# Quantum capacitance of a subband: from Boltzmann gas to degenerate gas

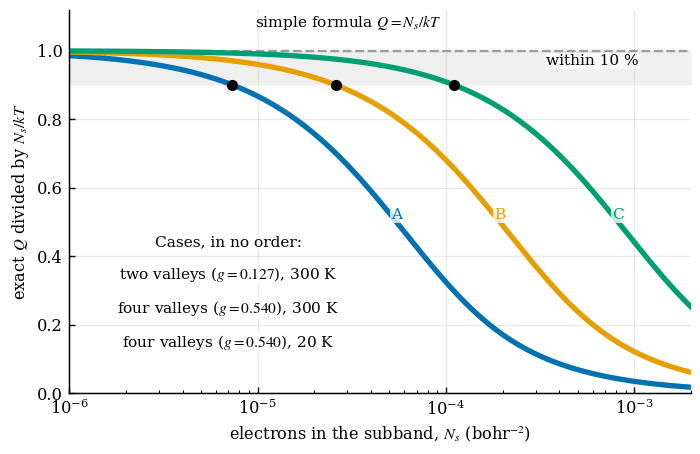

Each curve describes one parabolic two-dimensional subband with ideal Fermi statistics, using effective masses close to those of a (100) silicon inversion layer. $Q=-dN_s/dE$ is the quantum capacitance per area in atomic units, $E$ the subband edge measured from the Fermi level, and $g$ the density of states including spin and valleys. Since $N_s=g\,kT\ln(1+e^{-E/kT})$,

$$Q=g\,(1-e^{-s}),\qquad s=\frac{N_s}{g\,kT}.$$

The plotted ratio is therefore $(1-e^{-s})/s$.

## What carries over

All three cases follow this one function, so on the logarithmic axis they differ only by a sideways shift, set by $g\,kT$. The black dots measure it. From C to B the limit falls by a factor of about four, the ratio of the two densities of states at 300 K. From C to A it falls by about fifteen, the ratio of the temperatures. So C is the four-valley subband at 300 K, B the two-valley one at 300 K, and A the four-valley one at 20 K.

Every dot lies at $s=0.21$, which gives the range of the simple formula:

$$Q\simeq \frac{N_s}{kT}\ \text{ within 10 %, for }\ N_s\lesssim 0.21\,g\,kT .$$

The occupation at the subband edge is then $f=1-e^{-s}\simeq0.19$, so the edge must lie at least $1.4\,kT$ above the Fermi level.

## What changes in the degenerate limit

At large $s$ the familiar result for a degenerate two-dimensional gas takes over: $Q\simeq g$. The roles of the parameters are exchanged. The Boltzmann form contains the temperature but not the density of states; the degenerate form contains the density of states but not the temperature.

The same plot shows where this second formula becomes good. $Q$ reaches $0.9\,g$ at $s=\ln10\simeq2.3$, where the plotted ratio is $0.9/2.3\simeq0.39$. A curve below that height is in the range of $Q\simeq g$; a curve in the grey band is in the range of $Q\simeq N_s/kT$. Between them lies about one decade of density in which neither formula is accurate to 10 %.

Follow the vertical line at $10^{-4}$ bohr$^{-2}$, or $3.6\times10^{12}$ cm$^{-2}$. It meets C just inside the grey band, B in the intermediate decade and A below 0.39. One density thus calls for three treatments: Boltzmann, full Fermi and degenerate. For B, the height at the crossing is the factor by which $N_s/kT$ must be multiplied.

With several subbands, apply the test to the density in each one. If all pass, $Q\simeq N_s/kT$ also holds within 10 % for the summed $Q$ and $N_s$.